# Thermal turnover and the activation-energy condition for negative differential resistance

## Model and result

A two-terminal memory cell carries a current $I\ge 0$ at a voltage $V\ge 0$. The voltage is taken across the cell itself, without series resistance. Two premises define the model.

1. **Conduction.** At fixed temperature the cell is ohmic, with a thermally activated conductance:

$$I=G(T)\,V,\qquad G(T)=G_0\,e^{-E_a/kT}.$$

2. **Heating.** The cell has one temperature $T$ and loses heat to surroundings at $T_0$ through a thermal resistance $R_{th}$. In the steady state

$$T-T_0=R_{th}\,I\,V .$$

Here $k$ is the Boltzmann constant and temperatures are absolute. The quantities $G_0$, $E_a$, $R_{th}$ and $T_0$ are positive constants.

The *static curve* is the set of points $(I,V)$ that satisfy both premises. Its slope $R_d=dV/dI$ is the differential resistance. Negative differential resistance (NDR) means $R_d<0$ on some interval of current. It is *S-type* when $V$ is a single-valued function of $I$ while some voltages belong to several currents.

**Result.** The static curve has S-type NDR if and only if

$$E_a>4kT_0 .$$

As the current rises from zero, the voltage then passes through a local maximum, the thermal turnover, at

$$T^*=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\,\right],$$

and later through a local minimum at

$$T_b=\frac{E_a}{2k}\left[1+\sqrt{1-\frac{4kT_0}{E_a}}\,\right].$$

The differential resistance is negative for $T^*<T<T_b$ and positive for $T_0<T<T^*$ and $T>T_b$. Neither $G_0$ nor $R_{th}$ enters the condition or the two temperatures.

## Route 1: extremum of the static curve

This route uses the temperature as the parameter of the curve and looks for the extrema of the voltage.

**Step 1: write the curve in terms of $T$.** The Joule power is $IV=GV^2=I^2/G$. Inserting each form into the heat balance gives

$$V^2=\frac{T-T_0}{R_{th}G_0}\,e^{E_a/kT},\qquad I^2=\frac{G_0\,(T-T_0)}{R_{th}}\,e^{-E_a/kT}.$$

Every $T>T_0$ gives one point of the curve with $I>0$ and $V>0$.

**Step 2: show that the current rises with $T$.** The logarithmic derivative of the second expression is

$$\frac{d\ln I^2}{dT}=\frac{1}{T-T_0}+\frac{E_a}{kT^2}>0 .$$

The current runs from zero at $T\to T_0$ to infinity at $T\to\infty$, so each positive current belongs to one temperature and one voltage. Hence $V$ is a single-valued function of $I$, and $dV/dI$ has the sign of $dV/dT$.

**Step 3: differentiate the voltage.** The first expression gives

$$\frac{d\ln V^2}{dT}=\frac{1}{T-T_0}-\frac{E_a}{kT^2}=\frac{q(T)}{kT^2\,(T-T_0)},\qquad q(T)=kT^2-E_aT+E_aT_0 .$$

The denominator is positive for $T>T_0$, so the slope has the sign of the quadratic $q$. The first term in the derivative comes from the extra power that a hotter cell must receive. The second comes from the conductance, which rises with temperature and lowers the voltage needed for a given power.

**Step 4: read the sign from the discriminant.** The discriminant of $q$ is $E_a(E_a-4kT_0)$. There are three cases.

- For $E_a<4kT_0$ there is no real root. Then $q>0$ everywhere, and the voltage rises with the current.
- For $E_a=4kT_0$ the quadratic is $q=k(T-2T_0)^2$. The slope vanishes at $T=2T_0$ and is positive on both sides, so there is a horizontal tangent but no NDR.
- For $E_a>4kT_0$ there are two distinct real roots, $T^*$ and $T_b$, as stated in the result.

In the third case both roots lie above $T_0$. This follows because $q(T_0)=kT_0^2>0$ and because the vertex of the parabola, at $E_a/2k$, lies above $2T_0$. The sign of $q$ along the curve is therefore positive, negative, positive. The first change of sign is a local maximum of $V$ and the second is a local minimum.

**Step 5: identify the shape.** The voltage starts at zero, rises to $V^*=V(T^*)$, falls to $V_b=V(T_b)$ and then rises without bound. Each voltage between $V_b$ and $V^*$ is therefore reached at three currents, while each current has one voltage. The NDR is S-type.

**Turnover voltage.** At the maximum, $q(T^*)=0$ gives $T^*-T_0=k{T^*}^2/E_a$. Inserting this into the expression for $V^2$ yields

$$V^*=T^*\sqrt{\frac{k}{E_aR_{th}G_0}}\;e^{E_a/2kT^*}.$$

The constants $R_{th}$ and $G_0$ thus set the voltage scale of the turnover, although they do not set its temperature.

## Route 2: small-signal response of the memristive element

This route starts from the time-dependent heat balance. It obtains the differential resistance as the zero-frequency limit of an impedance, without writing $V$ as a function of $T$ and maximising it.

**Step 1: state the dynamics.** Let $R(T)=1/G(T)$ and let $C_{th}>0$ be the constant heat capacity of the cell. The cell is a memristive one-port whose state variable is its temperature:

$$V=R(T)\,I,\qquad C_{th}\frac{dT}{dt}=I^2R(T)-\frac{T-T_0}{R_{th}} .$$

**Step 2: find the operating point at a fixed current.** Since $R'(T)=-R\,E_a/(kT^2)<0$, the right-hand side of the heat equation falls strictly with $T$. For $I>0$ it is positive at $T_0$ and tends to $-\infty$ for large $T$, so there is one steady temperature for each current. A larger current raises the right-hand side at every $T$ and moves its zero to a higher temperature. Conversely, any chosen $T>T_0$ is the steady temperature for the current given by $I^2=(T-T_0)/(R_{th}R)$. The steady temperature thus covers the whole range above $T_0$ as the current rises.

**Step 3: linearise.** Let small deviations from the operating point vary as $e^{st}$. To first order,

$$\left(sC_{th}+\frac{1}{R_{th}}-I^2R'\right)\delta T=2IR\,\delta I,\qquad \delta V=R\,\delta I+IR'\,\delta T .$$

Define the thermal time $\tau=R_{th}C_{th}$ and the dimensionless feedback strength

$$\theta=-R_{th}I^2R'=\frac{E_a\,(T-T_0)}{kT^2}.$$

The second form uses the steady-state relation $R_{th}I^2R=T-T_0$. Eliminating $\delta T$ gives the impedance

$$Z(s)=\frac{\delta V}{\delta I}=R\left[1-\frac{2\theta}{1+s\tau+\theta}\right]=R\,\frac{1+s\tau-\theta}{1+s\tau+\theta}.$$

**Step 4: take the static limit.** At $s=0$ the linearised equations connect neighbouring steady states, so $Z(0)$ is the slope of the static curve:

$$R_d=R\,\frac{1-\theta}{1+\theta}.$$

Since $R>0$ and $\theta>0$, the slope is negative if and only if $\theta>1$.

**Step 5: maximise the feedback strength.** Put $x=T_0/T$, which lies between 0 and 1, and $\beta=E_a/kT_0$. Then

$$\theta=\beta\,x(1-x)=\frac{\beta}{4}-\beta\left(x-\frac12\right)^2 .$$

The largest value of $\theta$ is $\beta/4$, reached at $x=1/2$, that is at $T=2T_0$. Some operating point has $\theta>1$ if and only if $\beta>4$, which is the condition $E_a>4kT_0$.

**Step 6: locate the turnover.** For $\beta>4$ the equation $\theta=1$ has the solutions

$$x_\pm=\frac{1\pm\sigma}{2},\qquad \sigma=\sqrt{1-\frac{4}{\beta}} .$$

As the current rises from zero, $T$ rises from $T_0$ and $x$ falls from 1. It meets $x_+$ first, where $R_d$ changes from positive to negative and the voltage has a local maximum. The temperature there is

$$T^*=\frac{T_0}{x_+}=\frac{2T_0}{1+\sigma}=\frac{2T_0(1-\sigma)}{1-\sigma^2}=\frac{\beta T_0}{2}(1-\sigma),$$

because $1-\sigma^2=4/\beta$. With $\beta T_0=E_a/k$ this is the stated result. At $x_-$ the slope changes back to positive, and the same algebra with $-\sigma$ in place of $\sigma$ gives $T_b$.

Step 2 made $V$ a single-valued function of $I$. Around the local maximum, voltages just below $V^*$ occur at currents on both sides, so the NDR is S-type.

### Stability from the same impedance

With an ideal current source, $\delta I=0$ and the temperature deviation has the rate $s=-(1+\theta)/\tau$. This is negative, so every point of the static curve is stable against small deviations.

With an ideal voltage source in series with a resistor $R_s$, the deviations obey $Z(s)+R_s=0$, which gives

$$s\tau=\frac{(\theta-1)R-(\theta+1)R_s}{R+R_s}.$$

For $R_s=0$ the deviations grow whenever $\theta>1$, so the NDR section is unstable. A point on that section is stable if $R_s>-R_d$.

## Worked example: a TaOx-type model cell

Consider a model cell of the amorphous TaOx kind with an assumed activation energy of 0.15 eV, in surroundings at 300 K. The threshold $4kT_0$ is 0.103 eV. The assumed activation energy exceeds it, so the model has S-type NDR.

The formulas give a turnover at $T^*=$ 385.3 K, a temperature rise of 85.3 K. The voltage minimum lies at $T_b=$ 1355 K.

Voltages and currents require two further parameters. Take an assumed prefactor $G_0=$ 0.01 S and an assumed thermal resistance $R_{th}=$ 10⁶ K/W. The table lists both turning points and the point of largest feedback strength between them.

| Point | $T$ (K) | $I$ (mA) | $V$ (V) | $\theta$ | $R_d$ (Ω) |
|---|---|---|---|---|---|
| Voltage maximum, $T^*$ | 385.3 | 0.0965 | 0.884 | 1 | 0 |
| Largest $\theta$, $2T_0$ | 600 | 0.406 | 0.739 | 1.45 | −335 |
| Voltage minimum, $T_b$ | 1355 | 1.71 | 0.617 | 1 | 0 |

Down the table the current rises while the voltage falls. To hold the middle point stable with a voltage source, the series resistor must exceed 335 Ω.

For this activation energy the condition can also be read as a limit on the surroundings. NDR requires $T_0<E_a/4k$, which is 435 K for the model cell.

Step 4 of Route 1 distinguishes three cases, which are plotted here as static curves for surroundings at 300 K, at the limit of 435 K and at 600 K, with $E_a=$ 0.15 eV, $G_0=$ 0.01 S and $R_{th}=$ 10⁶ K/W held fixed. In the coolest surroundings the voltage passes through a maximum and then a minimum as the current rises. At the limit the two merge into a horizontal tangent, and in the hottest surroundings the voltage rises throughout.

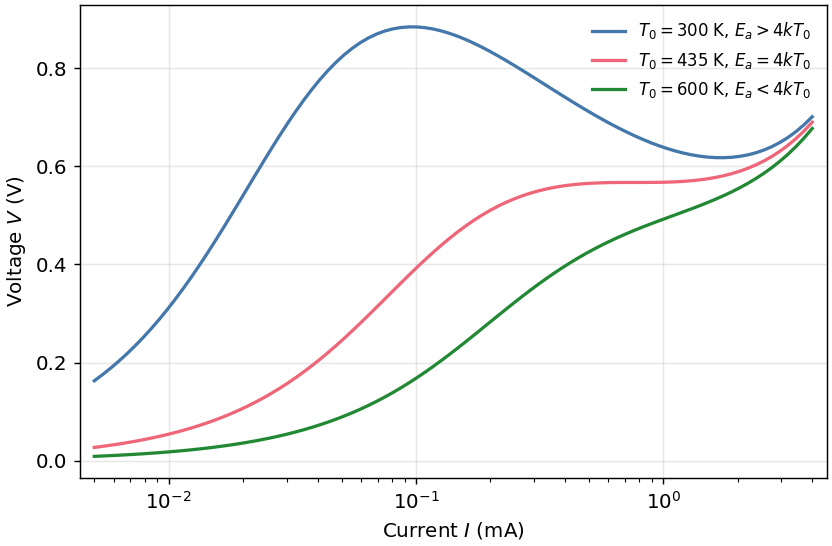

## Two checks for hand calculations

- **Bracketing.** For $E_a>4kT_0$, Route 2 gives $x_+>1/2>x_-$. Therefore $T_0<T^*<2T_0<T_b$. A calculated turnover above $2T_0$ is thus wrong.
- **Product of the roots.** The quadratic $q$ gives $T^*T_b=E_aT_0/k$. One turning temperature therefore fixes the other.

## What each route assumes

**Both routes** assume:

- ohmic conduction at fixed temperature, with $G_0$ and $E_a$ independent of voltage and temperature;
- one temperature for the whole cell;
- a heat loss proportional to $T-T_0$, with constant $R_{th}$ and $T_0$;
- all electrical power converted to heat in the cell;
- a voltage measured across the cell alone.

**Route 1** further assumes a steady state at every point of the curve. It needs no heat capacity and no equation of motion. It yields the complete static curve and the turnover voltage, but it does not decide whether a point is stable.

**Route 2** further assumes a constant positive heat capacity, a conductance that follows the temperature without delay, and deviations small enough for first-order expansion. The heat capacity cancels at $s=0$, so it affects neither the NDR condition nor $T^*$. In return for these premises the route yields the differential resistance at each operating point and the stability under a chosen source.